HYDROGEN BUDGET OF SILANE GROWTH THROUGH PAIRED DIHYDRIDE DECOMPOSITION

Student: Each SiH4 molecule brings four hydrogen atoms to the Si(100) surface. In steady growth four must leave. Why should the growth rate be k Ns θH/3 and not k Ns θH/4?

Lecturer: Four do leave, but they use two exits. Three leave from the monohydride and one leaves while dihydride is being decomposed. The symbol θH counts hydrogen at the first exit, so the divisor is three. To prove it we need the reaction steps and a balance for each surface species.

Student: Then define the surface first. What is a site?

Lecturer: The model has Ns sites per unit area. Each site is in one of four states: bare, monohydride, SiH2 or SiH3. Their fractions are θ0, θH, θ2 and θ3, so

θ0 + θH + θ2 + θ3 = 1.   (1)

A monohydride site is a surface silicon atom carrying one hydrogen atom. I write it H*, and I write a bare site *. When a silicon atom joins the crystal, it buries one site and supplies one new site. Ns therefore stays constant during growth.

Student: And the reactions?

Lecturer: There are four steps:

(a) SiH4(gas) + 2* → SiH3* + H*
(b) SiH3* + * → SiH2* + H*
(c) 2 SiH2* → 2 H* + H2(gas)
(d) 2 H* → 2* + H2(gas)

In (c), each SiH2 becomes SiH, which is a silicon atom with one hydrogen atom and hence a site in the state H*. The premises are that these steps run forward, that no other step occurs, and that the species are randomly mixed over the sites.

Student: Step (d) uses two hydrogen atoms. Is its rate then proportional to θH²?

Lecturer: The model takes a first-order law as a premise. The convention matters as well: k counts hydrogen atoms, not molecules. Per unit area and time,

hydrogen atoms leaving through (d) = k Ns θH,
H2 molecules leaving through (d) = k Ns θH/2.

For step (c) the convention is different. There k2 counts events, and each event consumes two SiH2:

events of (c) = w2 = k2 Ns θ2²,
SiH2 consumed by (c) = 2 w2 = 2 k2 Ns θ2².   (2)

Student: Could I define a constant for the loss of SiH2 instead?

Lecturer: Yes. If the loss is written k2' Ns θ2², comparison with (2) gives k2' = 2 k2. The factor 2 moves into the constant, and the physical loss rate is unchanged.

THE BALANCES

Lecturer: Let Ra be the rate of (a) and Rb the rate of (b), both in events per area and time. Count what each step makes and removes:

Ns dθ3/dt = Ra − Rb   (3)
Ns dθ2/dt = Rb − 2 w2   (4)
Ns dθH/dt = Ra + Rb + 2 w2 − k Ns θH   (5)
Ns dθ0/dt = −2 Ra − Rb + k Ns θH   (6)

Student: Before I accept them, do they keep the number of sites?

Lecturer: Add the four right-hand sides. The terms in Ra have coefficients 1 + 1 − 2 = 0. Those in Rb have −1 + 1 + 1 − 1 = 0. The two terms in w2 cancel, and so do the two in k Ns θH. The sum is zero, as (1) requires.

Student: Now set the derivatives to zero?

Lecturer: Yes, that is the steady-state premise. Call the steady silane uptake R, so Ra = R. Equation (3) gives Rb = R. Equation (4) then gives 2 w2 = R, or w2 = R/2. Put both into (5):

k Ns θH = R + R + R = 3R.

Hence

R = k Ns θH/3.   (7)

Since no silicon leaves the surface in steps (a) to (d), R is also the number of silicon atoms added to the crystal per area and time.

Student: Step (c) releases a whole H2 molecule, which is two hydrogen atoms. Why don't you subtract two from four and get a divisor of two?

Lecturer: Because that molecule is shared by two silanes. Events of (c) occur at R/2, each releasing two atoms, so this exit carries R hydrogen atoms per area and time. That is one per silane. In molecules, (c) supplies 1/2 H2 per silane and (d) supplies 3/2 H2. The sum is 2 H2, which matches the overall reaction SiH4 → Si + 2 H2.

Student: And where do the three monohydride atoms come from?

Lecturer: One is set down in (a), one in (b), and one remains on the silicon atom after (c).

THE DIHYDRIDE COVERAGE

Student: So far θ2 has dropped out. What fixes it?

Lecturer: The steady form of (4). With Rb = R and (2),

R = 2 k2 Ns θ2².

A coverage cannot be negative, so we take the positive root:

θ2 = √[R/(2 k2 Ns)].   (8)

Combining (7) and (8) removes R:

θ2² = (k Ns θH/3)/(2 k2 Ns) = k θH/(6 k2),
θ2 = √[k θH/(6 k2)].   (9)

The two hydride coverages are thus tied together by the ratio k/k2, and the site density cancels.

Student: Suppose k2 is huge. Equation (8) sends θ2 to zero at fixed R. With no dihydride left, shouldn't the divisor return to four?

Lecturer: No. The coverage falls, but the traffic through it does not: 2 k2 Ns θ2² remains equal to R. Every silane still gives up one hydrogen atom in (c). As long as (c) is the only exit for SiH2, the divisor is three, however little dihydride is waiting.

Student: Then what would produce a four?

Lecturer: A different route for SiH2. Suspend the premise that (c) is its sole exit, and add

(e) SiH2* + * → 2 H*, with w1 = κ Ns θ2 θ0 events per area and time.

Here the second hydrogen atom moves to a bare site instead of leaving as gas. Let g = w1/R be the fraction of SiH2 that takes this route. The SiH2 balance becomes

R = w1 + 2 w2, so 2 w2 = (1 − g)R.

Step (e) makes two H*, so the monohydride balance becomes

k Ns θH = 2R + 2 w2 + 2 w1 = 2R + (1 − g)R + 2gR = (3 + g)R.   (10)

If all SiH2 goes through (e), g = 1 and R = k Ns θH/4. If all goes through (c), g = 0 and we recover (7).

Student: Can I express g through the coverages?

Lecturer: Divide w1 by w1 + 2 w2 and cancel Ns θ2:

g = κθ0/(κθ0 + 2 k2 θ2).

A larger dihydride coverage, at fixed θ0 and fixed rate constants, lowers g and moves the divisor towards three. From here on we return to κ = 0, so g = 0.

IS THE STEADY STATE REACHED?

Student: You set dθ2/dt to zero. What if the surface never settles there?

Lecturer: Test the dihydride balance on its own. Hold the supply of SiH2 fixed at R and start with θ2 = 0. Write θs for the value in (8), so R/Ns = 2 k2 θs². Equation (4) becomes

dθ2/dt = 2 k2 (θs² − θ2²).

Try θ2 = θs tanh(t/τ) with τ = 1/(2 k2 θs). The left side is

(θs/τ)[1 − tanh²(t/τ)] = 2 k2 θs² [1 − tanh²(t/τ)],

which equals the right side. The initial value is zero as well. As t grows, tanh(t/τ) tends to 1 and θ2 tends to θs. So under a fixed supply the dihydride coverage approaches (8).

FROM ARRIVAL RATE TO GROWTH RATE

Student: Equation (7) gives R if I know θH. But θH depends on R. Isn't that circular?

Lecturer: It is one relation between two unknowns. The site balance and an adsorption law close the system. Step (a) needs two bare sites, so with random mixing

R = J θ0²,   (11)

where J is the reactive uptake of silane on a fully bare surface, in molecules per area and time.

Student: You still have SiH3 in the site balance.

Lecturer: Give (b) the rate k3 Ns θ3 θ0. In steady state this equals R = Jθ0², so θ3 = Jθ0/(k3 Ns). Since θ0 ≤ 1, θ3 cannot exceed J/(k3 Ns). We now take the limit of fast SiH3 splitting, k3 → ∞. Then θ3 → 0, while step (b) still carries the rate R.

Define a = J/Ns, which has the unit of inverse time. From (7), (8) and (11),

θH = (3a/k) θ0²,
θ2 = θ0 √[a/(2 k2)].

Put these into (1) with θ3 = 0:

C θ0² + B θ0 − 1 = 0,   (12)
C = 3a/k,   B = 1 + √[a/(2 k2)].

Student: A quadratic has two roots. Which one is the surface?

Lecturer: The product of the roots is −1/C, which is negative, so one root is positive and the other negative. The left side of (12) is −1 at θ0 = 0 and B + C − 1 > 0 at θ0 = 1. The positive root therefore lies between 0 and 1. It is

θ0 = [−B + √(B² + 4C)]/(2C) = 2/[B + √(B² + 4C)].   (13)

The second form follows on multiplying numerator and denominator by B + √(B² + 4C). The growth rate is then R = Jθ0².

WHICH HYDROGEN COVERAGE?

Student: Suppose I am told the total hydrogen on the surface, not the monohydride part. May I put that into (7)?

Lecturer: No. Let Θ be the total number of adsorbed hydrogen atoms per site. A dihydride site holds two, so with θ3 = 0

Θ = θH + 2θ2.

Use (9) and set q = √[k/(6 k2)]. Then θ2 = q√θH, and

θH + 2q√θH − Θ = 0.

This is a quadratic in √θH. Its nonnegative root is √θH = √(q² + Θ) − q, so (7) becomes

R = (k Ns/3) [√(q² + Θ) − q]².   (14)

Student: So the total can be used after all, but the dihydride has to be taken out first.

Lecturer: Exactly that is what the bracket does. Its square is θH.

NUMERICAL ILLUSTRATION: SiH4 ON Si(100)

Student: Put in a temperature and enough dihydride to matter.

Lecturer: Take 450 °C, which is T = 723.15 K. The kinetic inputs define a model surface. For the two hydrogen-releasing steps use

k = ν exp[−E/(kB T)],   k2 = ν2 exp[−E2/(kB T)],

where kB is the Boltzmann constant. The assumed inputs are:

ν = 10¹⁵ per second, E = 2.5 eV
ν2 = 10¹³ per second, E2 = 2.1 eV
Ns = 7 × 10¹⁴ sites per cm²
J = 2 × 10¹³ molecules per cm² and second
silicon atom density of the film, n = 5 × 10²² per cm³

The rate constants follow:

k = 0.00378 per second
k2 = 0.0232 per second

Next, a = J/Ns = 0.0286 per second. Equation (12) has C = 22.7 and B = 1.79. Equation (13) and the coverage formulas give

θ0 = 0.174
θH = 0.689
θ2 = 0.137

Student: Is that significant dihydride?

Lecturer: It occupies more than one tenth of the sites in this model. The growth rate from (11) is

R = 6.07 × 10¹¹ silicon atoms per cm² and second.

Dividing by n gives the growth speed, which corresponds to 0.437 nm in one hour.

Student: And if I had divided k Ns θH by four?

Lecturer: You would have obtained 4.55 × 10¹¹ per cm² and second. That is 3/4 of R, so one quarter of the growth would be missing.

Student: What if I also used the total hydrogen by mistake?

Lecturer: Here Θ = 0.963. Then k Ns Θ/4 is 6.36 × 10¹¹ per cm² and second. The two mistakes pull in opposite directions: Θ exceeds θH, which raises the result, while the divisor four lowers it. Their partial cancellation does not repair the budget. With the correct divisor but the wrong coverage, k Ns Θ/3 is 8.48 × 10¹¹ per cm² and second. Equation (14), with the same Θ, returns 6.07 × 10¹¹ per cm² and second, in agreement with R.

Equation (14), the step that takes the dihydride out of the total hydrogen, is plotted here against Θ with k, k2 and Ns held at their values for 450 °C, together with the two shortcuts k Ns Θ/3 and k Ns Θ/4. Both straight lines lie above the curve for every nonzero Θ shown. The divisor four brings its line close to the curve near the marked Θ of our surface, but it cannot reproduce the curvature.

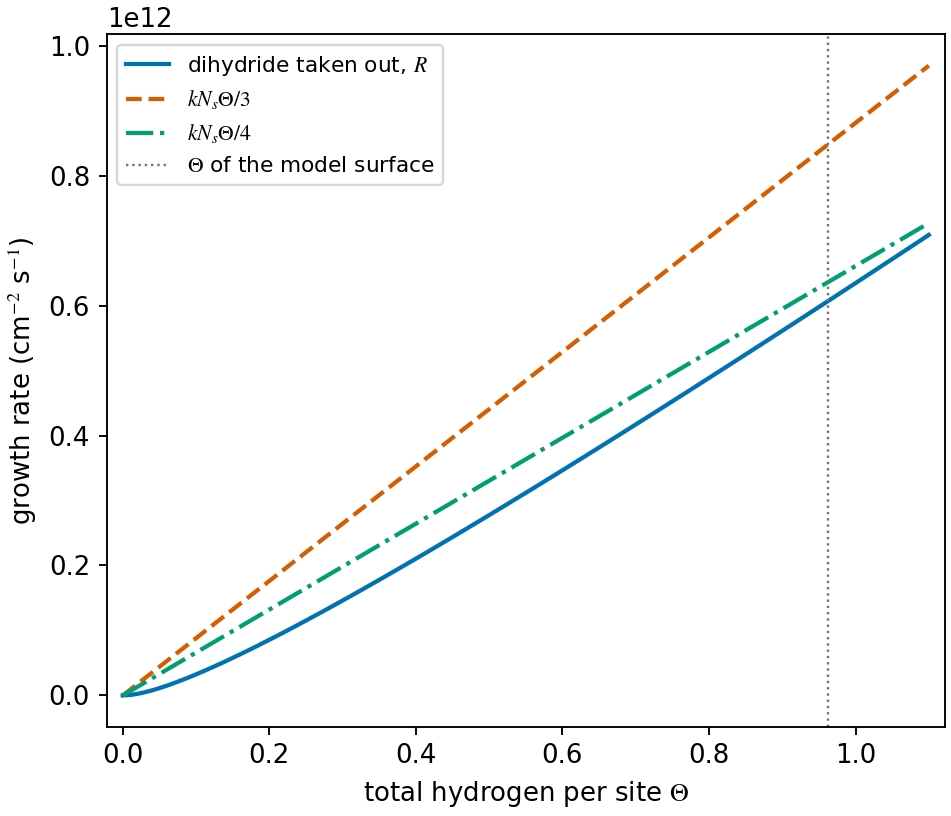

Student: So the final account for this surface is three atoms through monohydride and one through dihydride.

Lecturer: Yes. Per cm² and second, the monohydride exit carries 1.82 × 10¹² hydrogen atoms and the dihydride exit carries 6.07 × 10¹¹. Their sum is 4R, the hydrogen supplied by the silane.